# How many random patterns expose the pattern-dependent weak cells?

I have a DRAM array in which some cells lose their data within the chosen retention interval, but each does so for particular data in itself and its neighbours. I want a number $n$ of random test patterns that brings the expected number of undetected weak cells below a target $\varepsilon$. The claim I set out to prove is

$$
n\ \ge\ 2^{k}\ln\frac{M}{\varepsilon}\quad\Longrightarrow\quad \text{expected escapes}<\varepsilon ,
$$

where $M$ is the number of weak cells, $k\ge 1$ is the number of relevant bits, and $0<\varepsilon<M$.

## Premises and conventions

One *pass* consists of writing a pattern to the whole array, waiting for the retention interval without refresh, then reading and comparing with what was written. Temperature, supply voltage and interval are the same in all passes. I write $\ln$ for the natural logarithm and count the weak cell's own bit among the relevant bits. My premises are:

1. **Finite neighbourhood.** Whether weak cell $i$ fails in a pass is decided by the bits at a fixed set $S_i$ of $k_i$ positions, with $1\le k_i\le k$.
2. **At least one failing assignment.** Among the $2^{k_i}$ assignments of these bits, at least one makes the cell fail. The failing assignments do not change from pass to pass.
3. **No memory.** Each pass starts with a complete write, and its outcome depends on the pattern written in that pass, not on earlier ones.
4. **Fair random data.** Within a pattern all bits are independent and take 0 and 1 with probability $1/2$ each. The $n$ patterns are independent of each other and of the cells' properties.
5. **Faithful detection.** A weak cell that fails in a pass is flagged in that pass. An *escape* is a weak cell that is flagged in none of the $n$ passes.

Premise 2 excludes variable retention time. I put that back in a later section, with its own premises.

### I do not need the address map

The bits I write are logical, whereas the neighbourhood $S_i$ is physical. Suppose the chip connects the two by a fixed permutation of positions and a fixed inversion of some of the bits:

$$
y = Px\oplus c ,
$$

with $x$ the logical pattern, $y$ the physical one, $P$ a permutation and $c$ a constant bit vector. This map is one-to-one on the set of all bit vectors of the array's length. Since every $x$ has the same probability, every $y$ has the same probability too. The physical bits are therefore again independent and fair, and I can count in physical bits without knowing $P$ or $c$.

## Step 1: one cell, one pattern

The $k_i$ bits in $S_i$ are independent and fair, so each of their $2^{k_i}$ assignments has probability $2^{-k_i}$. If $f_i\ge1$ of the assignments make the cell fail, the probability that one pattern exposes it is

$$
p_i=\frac{f_i}{2^{k_i}}\ \ge\ 2^{-k_i}\ \ge\ 2^{-k}\equiv p .
$$

Equality, $p_i=p$, holds when the cell has exactly $k$ relevant bits and exactly one failing assignment. I call this the *single-assignment case*.

## Step 2: one cell, $n$ patterns

The cell escapes if it survives every pass. By premises 3 and 4 the outcomes of the passes are independent, so the survival probabilities multiply:

$$
P(\text{cell } i \text{ escapes})=(1-p_i)^n\ \le\ (1-p)^n .
$$

I can check this by sorting on the pass in which a cell is first exposed. In the single-assignment case the first exposure falls in pass $j$ with probability $p(1-p)^{j-1}$, and

$$
1-\sum_{j=1}^{n}p(1-p)^{j-1}=1-p\,\frac{1-(1-p)^n}{p}=(1-p)^n ,
$$

as it should be.

## Step 3: all $M$ cells

Let $X_i=1$ if cell $i$ escapes and $X_i=0$ otherwise. The number of escapes is $X=\sum_i X_i$. The expectation of a sum is the sum of the expectations, whether or not the terms are independent, so

$$
\langle X\rangle=\sum_{i=1}^{M}P(\text{cell } i\text{ escapes})\ \le\ M(1-2^{-k})^n .
$$

In the single-assignment case this is an equality.

I want to be sure that neighbouring weak cells, which can share relevant bits, do no harm here. Take two cells $i$ and $j$ in the single-assignment case, and let $r$ be the probability that one pattern exposes both. The probability that one pattern exposes neither is $1-2p+r$, so the covariance of the two escapes is

$$
\langle X_iX_j\rangle-\langle X_i\rangle\langle X_j\rangle=(1-2p+r)^n-(1-2p+p^2)^n .
$$

For $n\ge1$ its sign is that of $r-p^2$. There are three instructive cases:

- **No shared bit.** The two exposures are independent, $r=p^2$, and the covariance vanishes.
- **One shared bit, same value required.** Together the cells prescribe $2k-1$ bits, so $r=2^{-(2k-1)}=2p^2$. The covariance is positive.
- **One shared bit, opposite values required.** No pattern exposes both, $r=0$, and the covariance is negative.

Shared bits thus change the spread of $X$, while $\langle X\rangle$ stays the same.

## Step 4: from the expectation to a number of patterns

I need a bound on $(1-p)^n$ that can be solved for $n$ in simple form. For $0<p<1$,

$$
-\ln(1-p)=\int_0^p\frac{dt}{1-t}>\int_0^p dt=p ,
$$

because the integrand exceeds 1 for $0<t\le p$. Hence $1-p<e^{-p}$, and for $n\ge1$

$$
\langle X\rangle\le M(1-p)^n<M e^{-pn}.
$$

Now let $n\ge 2^k\ln(M/\varepsilon)$. Since $\varepsilon<M$, the right side is positive, so the integer $n$ is at least 1. Since $p=2^{-k}$, I have $pn\ge\ln(M/\varepsilon)$, and therefore

$$
\langle X\rangle<M e^{-pn}\le M\,\frac{\varepsilon}{M}=\varepsilon .
$$

This proves the claim. The smallest integer that satisfies the condition is

$$
n_{\text{suff}}=\left\lceil 2^k\ln\frac{M}{\varepsilon}\right\rceil .
$$

Two scalings follow from the form of the condition. One more relevant bit doubles $2^k\ln(M/\varepsilon)$. Ten times as many weak cells, at the same $\varepsilon$, add $2^k\ln 10$ to it. The size of the neighbourhood enters exponentially and the number of cells logarithmically.

## Step 5: how much does the simple condition overshoot?

In the single-assignment case I can also solve without the exponential bound. With $L=\ln(M/\varepsilon)$ and $\lambda=-\ln(1-p)>0$,

$$
M(1-p)^n<\varepsilon\iff -n\lambda<-L\iff n>\frac{L}{\lambda}.
$$

The smallest integer that does this is

$$
n_{\min}=\left\lfloor\frac{L}{\lambda}\right\rfloor+1 .
$$

The simple condition asks for $L/p$ instead of $L/\lambda$. To enclose the difference I need two bounds on $\lambda$.

**Upper bound.** In the integral for $\lambda$ the integrand is less than $1/(1-p)$ for $0\le t<p$, so

$$
\lambda<\frac{p}{1-p}\quad\Longrightarrow\quad\frac1\lambda>\frac1p-1 .
$$

**Lower bound.** I set $x=p/(2-p)$, which lies between 0 and 1. Then $1+x=2/(2-p)$ and $1-x=2(1-p)/(2-p)$, so that

$$
\lambda=\ln\frac{1}{1-p}=\ln\frac{1+x}{1-x}=2\left(x+\frac{x^3}{3}+\frac{x^5}{5}+\dots\right)>2x=\frac{2p}{2-p},
$$

which gives

$$
\frac1\lambda<\frac1p-\frac12 .
$$

Together,

$$
\frac{L}{2}<\frac{L}{p}-\frac{L}{\lambda}<L .
$$

Before rounding to integers, the simple condition costs between $L/2$ and $L$ surplus patterns, whatever $k$ is. Relative to $L/p$ the surplus is less than $p=2^{-k}$.

## Step 6: what a small expectation says about one chip

An expected number below $\varepsilon$ is a statement about an average over random pattern sets. For a single test run I use Markov's inequality. Since $X$ is a non-negative integer, $X\ge1$ whenever it is not zero, and

$$
P(X\ge1)=\sum_{m\ge1}P(X=m)\le\sum_{m\ge1}m\,P(X=m)=\langle X\rangle<\varepsilon .
$$

So for $\varepsilon<1$ the run exposes all $M$ weak cells with probability greater than $1-\varepsilon$. This needs no independence between cells, so it holds with shared bits as well.

## Writing each pattern together with its complement

I can replace independent patterns by independent *pairs*: a random pattern, followed by the same pattern with all bits inverted. The address map respects this, since inverting all bits of $x$ inverts all bits of $y=Px\oplus c$.

In the single-assignment case, let the failing assignment be $a$. The pair exposes the cell if the first pattern shows either $a$ or its complement $\bar a$ on the relevant bits. These are two different assignments because $k\ge1$, so the pair succeeds with probability $2p$. After $m$ independent pairs,

$$
\langle X\rangle_{\text{pairs}}=M(1-2p)^m .
$$

The same number of passes with independent patterns, $n=2m$, gives

$$
M(1-p)^{2m}=M(1-2p+p^2)^m ,
$$

which is larger for $m\ge1$. The complement helps because it cannot repeat a success of its partner on the same cell: two independent patterns both expose the cell with probability $p^2$, and the pair never spends its two passes in this way. For $k=1$ a single pair exposes every cell. For $k\ge2$ the target is met when

$$
m>\frac{L}{-\ln(1-2p)} .
$$

## Putting variable retention time back

Now I let a weak cell switch between a leaky state, in which its failing assignment makes it fail, and a quiet state, in which it passes with any data. I keep the single-assignment case and assume that

- the state is fixed within a pass,
- the sequence of states is independent of the patterns,
- in each pass the cell is leaky with probability $s$, where $0<s<1$.

Let $A$ be the number of passes, out of $n\ge1$, in which the cell is leaky. Then $\langle A\rangle=sn$. Given $A$, the cell escapes if it survives $A$ independent patterns, so with $q=1-p$

$$
P_{\text{esc}}=\langle q^{A}\rangle .
$$

The mean of $A$ does not fix this average, because the correlation between passes matters. But $q^A$ is a convex function of $A$, and this gives bounds on both sides. Jensen's inequality supplies the lower one. For the upper one I use that a convex function lies on or below its chord between $A=0$ and $A=n$:

$$
q^A\le1-\frac{A}{n}\,(1-q^n).
$$

Averaging with $\langle A\rangle=sn$, I get

$$
q^{sn}\ \le\ P_{\text{esc}}\ \le\ 1-s+s\,q^n .
$$

Two kinds of switching show what this means.

**Fast switching.** If the states in different passes are independent, each pass exposes the cell with probability $sp$, and $P_{\text{esc}}=(1-sp)^n$. Step 4 applies with $sp$ in place of $p$, and the sufficient number becomes

$$
n\ge\frac{2^k}{s}\ln\frac{M}{\varepsilon}.
$$

**Slow switching.** If the cell keeps one state throughout the run, then $A=n$ with probability $s$ and $A=0$ with probability $1-s$. The escape probability equals the upper bound, so for given $s$ this is the worst case. The expected number of escapes,

$$
\langle X\rangle=M(1-s)+Ms\,q^n ,
$$

stays above $M(1-s)$ for every $n$. If $\varepsilon\le M(1-s)$, no number of patterns in this run reaches the target. More patterns search the data assignments; they do not wake a cell that stays quiet for the whole run.

## Numerical illustration

I take $M=$ 1000 weak cells in the single-assignment case with $k=3$: the cell's own bit and two neighbouring bits. The failing assignments are fixed, so there is no variable retention time. My target is an expected number of escapes below $\varepsilon=$ 0.01.

One pattern exposes a given cell with probability $p=2^{-3}=1/8$. After the first pattern I expect 875 cells to remain undetected. The logarithm is $L=\ln(M/\varepsilon)=$ 11.51, and the simple condition reads

$$
n\ge 8L ,
$$

with $8L=$ 92.1. I therefore run $n_{\text{suff}}=$ 93 patterns. The expected number of escapes is then

$$
\langle X\rangle=M\left(\tfrac78\right)^{n_{\text{suff}}},
$$

which is 0.00404 and meets the target. By Step 6, the run exposes all the weak cells with a probability of at least 0.995.

The threshold without the exponential bound is $L/\lambda=$ 86.2, so $n_{\min}=$ 87 independent patterns are enough, with 0.00901 expected escapes. One pattern fewer leaves 0.0103, which misses the target. The surplus of the simple condition before rounding is 5.88 patterns, between $L/2$ and $L$ as derived.

With complementary pairs, 41 pairs suffice, which is 82 passes in place of 87.

The expected number of escapes $\langle X\rangle$ is plotted on a logarithmic scale against the number of passes $n$, for $M=$ 1000 weak cells in the single-assignment case with $k=$ 3, together with the exponential bound of Step 4. The curves are drawn through continuous $n$, although only whole passes, and for the pairs only even $n$, can be run. All three start at $M$ and separate slowly, so that the complementary pairs reach the target $\varepsilon$ first, the independent patterns next and the exponential bound last.

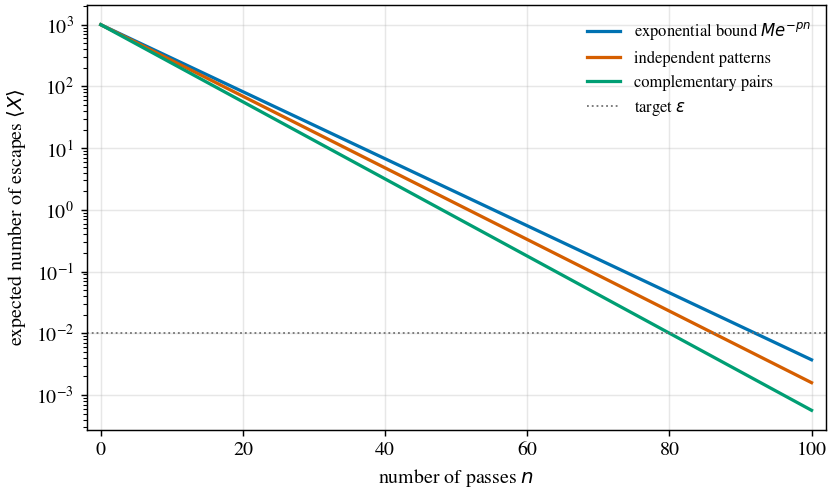

